# A line source above a plane interface: the Cagniard–de Hoop solution and its head wave

## Premises and conventions

I take two fluids at rest, with no viscosity, heat conduction, gravity or mixing, and describe them by linear acoustics. Fluid 1, with density $\rho_1$ and sound speed $c_1$, fills $z>0$. Fluid 2, with density $\rho_2$ and sound speed $c_2>c_1$, fills $z<0$. A source on the line $x=0$, $z=z_0>0$ injects volume at the rate $q(t)$ per unit length, and nothing depends on $y$. In fluid $j$ the excess pressure $P$ and the velocity $\mathbf v$ obey

$$\rho_j\,\partial_t\mathbf v=-\nabla P,\qquad \frac{\partial_tP}{\rho_jc_j^2}+\nabla\cdot\mathbf v=q(t)\,\delta(x)\,\delta(z-z_0).$$

I define the impulse response $G$ by

$$\nabla^2G-\frac{1}{c_j^2}\,\partial_t^2G=-\delta(x)\,\delta(z-z_0)\,\delta(t),\qquad G=0\ \text{ for }t<0. \tag{1}$$

Eliminating $\mathbf v$ shows that $P$ is the time convolution of $G$ with $\rho_1\,dq/dt$. A constant rate $q_0$ switched on at $t=0$ therefore gives $P=\rho_1q_0G$, and $G$ has the dimension of an inverse time. Pressure and normal velocity are continuous at $z=0$, so $G$ and $\rho^{-1}\partial_zG$ are continuous there.

The receiver is at $(x,z)$ with $z>0$. The field is even in $x$, so I take $x\ge0$. Its distances from the source and from the mirror image of the source are

$$r=\sqrt{x^2+(z-z_0)^2},\qquad R=\sqrt{x^2+Z^2},\qquad Z=z+z_0 .$$

I write $x=R\sin\theta$ and $Z=R\cos\theta$, with $\theta$ measured from the normal, and abbreviate

$$t_d=\frac{r}{c_1},\qquad t_r=\frac{R}{c_1},\qquad \mu=\frac{\rho_2}{\rho_1},\qquad \sin\theta_c=\frac{c_1}{c_2}.$$

The last relation defines the critical angle $\theta_c$.

## Problem 1. The field as an integral over slowness

*Find the Laplace transform of the reflected field as an integral over the horizontal slowness $p$.*

**Solution.** I keep the Laplace variable $s$ real and positive and set

$$\hat G=\int_0^\infty G\,e^{-st}dt,\qquad \tilde G=\int_{-\infty}^{\infty}\hat G\,e^{spx}dx,\qquad \hat G=\frac{s}{2\pi i}\int_{-i\infty}^{i\infty}\tilde G\,e^{-spx}dp .$$

For imaginary $p$ the last two form a Fourier pair with wavenumber $isp$. Equation (1) becomes

$$\partial_z^2\tilde G-s^2\gamma_j^2\,\tilde G=-\delta(z-z_0),\qquad \gamma_j=\sqrt{c_j^{-2}-p^2},$$

where I choose the vertical slownesses $\gamma_j$ with positive real part. The function $e^{-s\gamma_1|z-z_0|}/(2s\gamma_1)$ solves the homogeneous equation on both sides of $z_0$, and its slope jumps by $-1$ there, as the source requires. I add solutions that decay away from the interface:

$$\tilde G=\frac{e^{-s\gamma_1|z-z_0|}+R_c\,e^{-s\gamma_1Z}}{2s\gamma_1}\quad(z>0),\qquad \tilde G=\frac{T_c\,e^{-s\gamma_1z_0+s\gamma_2z}}{2s\gamma_1}\quad(z<0).$$

The interface conditions read $1+R_c=T_c$ and $\mu\gamma_1(1-R_c)=\gamma_2T_c$. Hence

$$R_c(p)=\frac{\mu\gamma_1-\gamma_2}{\mu\gamma_1+\gamma_2}. \tag{2}$$

In fluid 1 I split $G=G_d+G_r$ into the direct term and the term containing $R_c$. The latter has the transform

$$\hat G_r=\frac{1}{4\pi i}\int_{-i\infty}^{i\infty}\frac{R_c(p)}{\gamma_1}\,e^{-s(px+\gamma_1Z)}\,dp. \tag{3}$$

The factors of $s$ in front have cancelled, and $R_c$ does not depend on $s$. If I can move the path so that $px+\gamma_1Z$ is a real, increasing time, (3) will be a Laplace integral whose original I can read off.

## Problem 2. Where the path may be moved

*Locate the singularities of the integrand, bound $R_c$, and reduce (3) to the first quadrant of the $p$ plane.*

**Solution.** I cut the plane along the real axis for $|p|\ge1/c_2$. Off these cuts neither $c_1^{-2}-p^2$ nor $c_2^{-2}-p^2$ is zero or negative real. The principal roots $\gamma_1$ and $\gamma_2$ are therefore analytic there and have positive real parts. The branch points are $\pm1/c_2$ and $\pm1/c_1$.

Inside the first quadrant $c_j^{-2}-p^2$ has a negative imaginary part, so both $\gamma_j$ lie in the fourth quadrant. By continuity they lie in the closed fourth quadrant on the upper edge of the cut. In particular,

$$\gamma_2=-i\kappa,\qquad \kappa=\sqrt{p^2-c_2^{-2}}\qquad\text{on the upper edge, } p>1/c_2. \tag{4}$$

A sum of two numbers from one closed quadrant cannot vanish unless both do. Since $c_1\ne c_2$, the two roots have no common zero, and $R_c$ has no pole in the closed first quadrant. The arguments of $\gamma_1$ and $\gamma_2$ differ by at most $\pi/2$, so

$$|\mu\gamma_1+\gamma_2|^2-|\mu\gamma_1-\gamma_2|^2=4\mu\,\mathrm{Re}(\gamma_1\bar\gamma_2)\ge0,$$

where the bar denotes the complex conjugate. Thus $|R_c|\le1$ in that quadrant.

The integrand of (3) takes conjugate values at $p$ and $\bar p$. The integral over the lower half of the imaginary axis is then minus the conjugate of the integral over the upper half, and

$$\hat G_r=\frac{1}{2\pi}\,\mathrm{Im}\int_0^{i\infty}\frac{R_c(p)}{\gamma_1}\,e^{-s(px+\gamma_1Z)}\,dp. \tag{5}$$

## Problem 3. The Cagniard path

*Find a path from $p=0$ to infinity on which $t=px+\gamma_1Z$ is real and increasing, and find $dp/dt$ on it.*

**Solution.** I put $p=\sin\beta/c_1$ and $\gamma_1=\cos\beta/c_1$ with a complex angle $\beta$. Then

$$t=t_r\cos(\theta-\beta),\qquad \frac{dp}{d\beta}=\gamma_1 .$$

*The real leg.* As $\beta$ runs from $0$ to $\theta$, the time rises from $Z/c_1$ to $t_r$. Its derivative is $dt/d\beta=t_r\sin(\theta-\beta)=\sqrt{t_r^2-t^2}$, which I call $b$. Expanding the sine and cosine of $\beta=\theta-(\theta-\beta)$ gives

$$p=\frac{xt-Zb}{R^2},\qquad \gamma_1=\frac{Zt+xb}{R^2},\qquad \frac{dp}{dt}=\frac{\gamma_1}{b}. \tag{6}$$

This leg ends at $p=\sin\theta/c_1$, short of the branch point $1/c_1$.

*The complex leg.* At $\beta=\theta$ the time has its maximum along the real axis. To make it rise further I turn through a right angle and set $\beta=\theta+i\xi$ with $\xi\ge0$. Now $t=t_r\cosh\xi$, and $dt/d\xi=t_r\sinh\xi=\sqrt{t^2-t_r^2}$, which I call $w$. Expanding the sine and cosine of $\theta+i\xi$ gives

$$p=\frac{xt+iZw}{R^2},\qquad \gamma_1=\frac{Zt-ixw}{R^2},\qquad \frac{dp}{dt}=\frac{i\gamma_1}{w}. \tag{7}$$

The real part of $\gamma_1$ is positive, so this is the root chosen in Problem 1. For $x>0$ the leg is a hyperbola in the first quadrant, with its asymptote at $\arg p=\pi/2-\theta$. For $x=0$ it is the imaginary axis itself.

## Problem 4. Inversion

*Move the integral (5) onto this path and obtain $G_r$ and $G_d$ as functions of time.*

**Solution.** By Problem 2 the integrand is analytic between the imaginary axis and the path. It is continuous up to the path, provided I take the upper edge wherever the real leg runs along the cut.

I close the contour with an arc $p=|p|e^{i\psi}$. For large $|p|$ the angle $\psi$ runs from $\pi/2-\theta$ to $\pi/2$, and $\gamma_1=-ip+O(1/|p|)$. To leading order,

$$\mathrm{Re}(px+\gamma_1Z)=|p|\,R\sin(\theta+\psi)\ge|p|\,Z .$$

The factor $R_c/\gamma_1$ is $O(1/|p|)$ and the length of the arc is $O(|p|)$. Because $sZ>0$, the exponential drives the contribution of the arc to zero.

By Cauchy's theorem I may now integrate along the two legs. On the real leg $dp/\gamma_1=dt/b$, and on the complex leg $dp/\gamma_1=i\,dt/w$. With $\mathrm{Im}(iR_c)=\mathrm{Re}\,R_c$ this gives

$$\hat G_r=\int_{Z/c_1}^{t_r}\frac{\mathrm{Im}\,R_c}{2\pi b}\,e^{-st}dt+\int_{t_r}^{\infty}\frac{\mathrm{Re}\,R_c}{2\pi w}\,e^{-st}dt. \tag{8}$$

The factors multiplying $e^{-st}$ are independent of $s$, integrable at $t_r$ and bounded at late times. By Lerch's uniqueness theorem, two locally integrable functions whose Laplace transforms exist and agree for all real $s>0$ are equal almost everywhere. These factors are therefore $G_r$ on the two intervals, and $G_r=0$ for $t<Z/c_1$.

The direct term follows when I replace $R_c$ by $1$ and $Z$ by $|z-z_0|$. The real leg then contributes nothing, so $G_d=0$ for $t<t_d$ and

$$G_d=\frac{1}{2\pi\sqrt{t^2-t_d^2}}\qquad(t>t_d). \tag{9}$$

The arc argument gives this for $z\ne z_0$, and continuity in $z$ extends it to $z=z_0$, $x>0$.

## Problem 5. The head wave

*Decide when the real leg contributes, find the time at which its contribution starts, and assemble the reflected response.*

**Solution.** For $p\le1/c_2$, that is for $\beta\le\theta_c$, both vertical slownesses are real and $\mathrm{Im}\,R_c=0$. If $\theta\le\theta_c$, this covers the whole real leg, and $G_r$ vanishes until $t_r$.

If $\theta>\theta_c$, the part $\theta_c<\beta<\theta$ lies on the cut. There (2) and (4) give

$$R_c=\frac{\mu\gamma_1+i\kappa}{\mu\gamma_1-i\kappa}=e^{i\varphi},\qquad \tan\frac\varphi2=\frac{\kappa}{\mu\gamma_1},\qquad \mathrm{Im}\,R_c=\sin\varphi=\frac{2\mu\gamma_1\kappa}{\mu^2\gamma_1^2+\kappa^2}>0. \tag{10}$$

This contribution is the head wave. It starts when the path reaches $p=1/c_2$, at the time

$$t_h=\frac{x}{c_2}+\gamma_cZ=t_r\cos(\theta-\theta_c)<t_r,\qquad \gamma_c=\sqrt{\frac1{c_1^2}-\frac1{c_2^2}}=\frac{\cos\theta_c}{c_1}. \tag{11}$$

For $\theta>\theta_c$ the reflected impulse response is therefore

$$G_r=\begin{cases}0, & t<t_h,\\[1ex] \dfrac{\mathrm{Im}\,R_c(p)}{2\pi\sqrt{R^2/c_1^2-t^2}},\quad p=\dfrac{xt-Z\sqrt{R^2/c_1^2-t^2}}{R^2}+i0, & t_h<t<t_r,\\[3ex] \dfrac{\mathrm{Re}\,R_c(p)}{2\pi\sqrt{t^2-R^2/c_1^2}},\quad p=\dfrac{xt+iZ\sqrt{t^2-R^2/c_1^2}}{R^2}, & t>t_r.\end{cases} \tag{12}$$

Here $+i0$ denotes the upper edge of the cut. For $\theta\le\theta_c$ the last line holds unchanged, with $G_r=0$ before $t_r$.

To interpret $t_h$, I follow a ray that descends from the source at the angle $\theta_c$, runs along the interface at the speed $c_2$, and rises to the receiver at the angle $\theta_c$. Its slanted parts have the total length $Z/\cos\theta_c$. Its part along the interface has the length

$$L=x-Z\tan\theta_c ,$$

which is positive for $\theta>\theta_c$. Its travel time is

$$\frac{Z}{c_1\cos\theta_c}+\frac{L}{c_2}=\frac{x}{c_2}+\frac{Z\,(1-\sin^2\theta_c)}{c_1\cos\theta_c}=t_h .$$

For $z=z_0$ the direct wave arrives at $x/c_1$. Solving $t_h<x/c_1$ for $x$, I find that the head wave is the first arrival when

$$x>x_c=Z\sqrt{\frac{c_2+c_1}{c_2-c_1}}. \tag{13}$$

Since $x_c=Z(1+\sin\theta_c)/\cos\theta_c$ exceeds $Z\tan\theta_c$, the head wave exists at all these distances.

## Problem 6. The shape of the response

*For $\theta>\theta_c$, find the behaviour of (12) just after $t_h$, the time at which $\mathrm{Im}\,R_c$ reaches $1$, and the behaviour near $t_r$ and at late times.*

**Solution.** *Onset.* On the real leg $dt/dp=x-Zp/\gamma_1$, which equals $L$ at $p=1/c_2$. To leading order in $t-t_h$ I have $p-1/c_2=(t-t_h)/L$, and so $\kappa^2=2(t-t_h)/(c_2L)$. Equation (6) gives $b=\gamma_1\,dt/dp\to\gamma_cL$, and (10) gives $\sin\varphi\simeq2\kappa/(\mu\gamma_c)$. Hence

$$G_r\simeq\frac{1}{\pi\mu\gamma_c^2L}\sqrt{\frac{2(t-t_h)}{c_2L}}\qquad(t\to t_h^+). \tag{14}$$

The head wave rises continuously from zero as a square root, with a coefficient proportional to $L^{-3/2}$.

*Quarter-turn of the phase.* Along the cut $\kappa$ grows and $\gamma_1$ falls, so $\varphi$ increases monotonically. It passes $\pi/2$ where $\kappa=\mu\gamma_1$, which means

$$\sin^2\beta_*=\frac{\sin^2\theta_c+\mu^2}{1+\mu^2},\qquad t_*=t_r\cos(\theta-\beta_*), \tag{15}$$

provided $\beta_*<\theta$. At this moment the head wave touches its upper bound $1/(2\pi b)$. The corresponding slowness obeys $p^2-c_2^{-2}=\mu^2\gamma_c^2/(1+\mu^2)$. Using $dt/dp=L$ again, I get

$$t_*-t_h\simeq\tfrac12\,\mu^2\gamma_c^2\,c_2L\qquad(\mu\to0). \tag{16}$$

At fixed speeds and geometry, the time needed to reach the bound thus shrinks as the square of the density ratio.

*The reflected front.* Both legs meet at $p=\sin\theta/c_1$ on the upper edge of the cut. There $R_c=e^{i\varphi_r}$, with

$$\tan\frac{\varphi_r}{2}=\frac{\sqrt{\sin^2\theta-\sin^2\theta_c}}{\mu\cos\theta}.$$

Since $|t^2-t_r^2|\simeq2t_r|t-t_r|$ near the front,

$$2\pi\sqrt{2t_r|t-t_r|}\;G_r\to\begin{cases}\sin\varphi_r,& t\to t_r^-,\\ \cos\varphi_r,& t\to t_r^+.\end{cases} \tag{17}$$

The imaginary part of the reflection coefficient weights an inverse square root before $t_r$, and the real part weights one after it.

*Late times.* As $t\to\infty$, $|p|$ grows without bound and $\gamma_2/\gamma_1\to1$. For two half-spaces I obtain

$$2\pi t\,G_r\to\frac{\mu-1}{\mu+1},$$

a limit that depends on the densities and not on the sound speeds.

## Problem 7. A layer in place of the half-space

*Let fluid 2 fill $-d<z<0$, with fluid 1 again below it. Find a time up to which (12) still holds.*

**Solution.** The two arrangements agree above $z=-d$. Solutions of the wave equation propagate no faster than the local sound speed. The two fields at the receiver therefore agree until a signal can have travelled from the source to $z=-d$ and back to the receiver.

For any real $p$ between $0$ and $1/c_2$, the vector $(p,\gamma_j)$ is real and has the length $1/c_j$. By the Cauchy–Schwarz inequality, a path element of length $d\ell$ in fluid $j$ takes the time

$$\frac{d\ell}{c_j}\ge p\,dx+\gamma_j\,|dz| .$$

Each path in question has the net horizontal displacement $x$. It covers a vertical distance of at least $Z$ above the layer and at least $2d$ inside it. Since $\gamma_1\ge\gamma_c$ for these $p$, its travel time is at least $\gamma_cZ+px+2\gamma_2d$. This bound is largest for $p=x/(c_2\sqrt{x^2+4d^2})$, where it equals

$$t_e=\gamma_cZ+\frac{\sqrt{x^2+4d^2}}{c_2}. \tag{18}$$

Equations (9) and (12) hold for the layer at all times $t<t_e$.

## Problem 8. Carbon dioxide next to a hydrogen layer: the arrivals

*Fluid 1 is CO₂ and fluid 2 is a layer of H₂ of thickness 1.5 m. Both are at the temperature $T$ = 300 K and the pressure $P_0$ = 100 kPa. The source is 0.1 m from the interface. The receiver, also in the CO₂, is 0.1 m from the interface at the offset $x$ = 0.5 m. Find the arrival times.*

**Solution.** I model both gases as ideal, with the molecular masses $M_1$ = 44 amu and $M_2$ = 2 amu. For their heat-capacity ratios I take the assumed constant values $\Gamma_1$ = 1.3 and $\Gamma_2$ = 1.4. The interfaces are sharp and the gases lossless, as in my premises, and all the numbers below belong to this model. For adiabatic sound in an ideal gas, with Boltzmann's constant $k_B$,

$$\rho_j=\frac{P_0M_j}{k_BT},\qquad c_j=\sqrt{\frac{\Gamma_jk_BT}{M_j}} .$$

This gives $c_1$ = 271 m/s and $c_2$ = 1321 m/s, so $c_2>c_1$ as required. The density ratio is $\mu=M_2/M_1$ = 0.0455. The critical angle follows from $\sin^2\theta_c=\Gamma_1M_2/(\Gamma_2M_1)$ and is 11.9°. In this model neither $\mu$ nor $\theta_c$ depends on temperature or pressure.

The geometry gives $Z$ = 0.200 m, $R$ = 0.539 m and $\theta$ = 68.2°. This angle exceeds $\theta_c$, so there is a head wave, and its ray runs along the hydrogen for $L$ = 0.458 m. The offset also exceeds the crossover distance (13), $x_c$ = 0.246 m, so the head wave comes first.

| Event | Time (ms) |
|---|---|
| Head wave starts, $t_h$ | 1.099 |
| Direct front, $t_d$ | 1.842 |
| Reflected front, $t_r$ | 1.984 |
| Lower bound for an echo from the far face, $t_e$ | 3.023 |

All three arrivals precede $t_e$, so the half-space solution describes them for this layer.

## Problem 9. Carbon dioxide next to a hydrogen layer: the waveform

*For the same arrangement, check (12) against the original slowness integral, and then evaluate the response.*

**Solution.** The check concerns the half-space solution, and I make it at $s\,t_r=3$. On the imaginary axis I put $p=i\eta/c_1$, which turns (5) into

$$\hat G_r=\frac1{2\pi}\int_0^\infty R_c\,\frac{\cos(st_r\eta\sin\theta)}{\sqrt{1+\eta^2}}\;e^{-st_r\cos\theta\sqrt{1+\eta^2}}\,d\eta .$$

Numerical integration gives −0.0020082. In the Laplace transform of (12), the variables $\beta$ and $\xi$ of Problem 3 remove the inverse square roots:

$$\hat G_r=\frac1{2\pi}\int_{\theta_c}^{\theta}\sin\varphi\;e^{-st_r\cos(\theta-\beta)}d\beta+\frac1{2\pi}\int_0^\infty\mathrm{Re}\,R_c\;e^{-st_r\cosh\xi}\,d\xi .$$

The head wave contributes 0.0033111 and the complex leg −0.0053193. Their sum, −0.0020082, agrees with the slowness integral.

For the waveform, (15) gives $\beta_*$ = 12.1°, which is below $\theta$. The head wave reaches its bound $1/(2\pi b)$ at $t_*-t_h$ = 0.00801 ms after its onset, and the small-$\mu$ form (16) gives 0.00813 ms. This is less than a hundredth of its whole duration, $t_r-t_h$ = 0.884 ms. From (9) and (12) I obtain the following values, all at times before $t_e$.

| $t$ (ms) | $G_d$ (1/s) | $G_r$ (1/s) |
|---|---|---|
| $t_*$ = 1.107 | 0 | 96.7 |
| 1.15 | 0 | 65.7 |
| 1.35 | 0 | 30.8 |
| 1.75 | 0 | 19.3 |
| 1.95 | 248 | 26.0 |
| 2.05 | 177 | −299 |
| 2.25 | 123 | −143 |
| 2.45 | 98.5 | −104 |

The head wave starts from zero, is larger at $t_*$ than at 1.75 ms, and diverges as $t\to t_r^-$. It therefore passes through a maximum and then a minimum before the reflected front arrives.

The ratio $u=(t-t_h)/(t_r-t)$ runs from zero at the onset to infinity at the reflected front, so its logarithm stretches both ends of the head wave. I plot $G_r$ against it on logarithmic axes for CO₂ next to H₂, with $x$ = 0.5 m and $Z$ = 0.200 m. The response starts along the square-root law (14), touches the bound $1/(2\pi b)$ at $t_*$, where it is 96.7 s⁻¹, and then falls to its minimum before it joins the inverse square root (17).

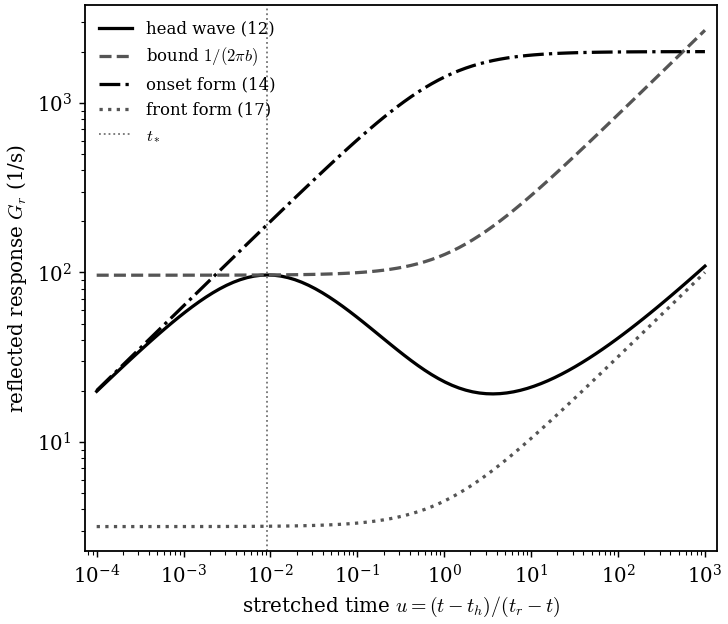

At that front the phase is $\varphi_r$ = 177.9°. The weights in (17) are $\sin\varphi_r$ = 0.0373 before the front and $\cos\varphi_r$ = −0.9993 after it. Just after $t_r$ the reflected field is thus opposite in sign to the direct one, and the sum $G_d+G_r$ is negative at the three tabulated times beyond $t_r$.

Finally I switch on a constant injection rate $q_0$ = 10 cm²/s at $t=0$, so that $P=\rho_1q_0G$ with $\rho_1$ = 1.76 kg/m³. The receiver in the model CO₂ stays at the ambient pressure until 1.10 ms. The head wave from the hydrogen interface then arrives as a compression. Its excess pressure is 0.171 Pa at $t_*$, which is 0.734 ms before the direct sound reaches the receiver.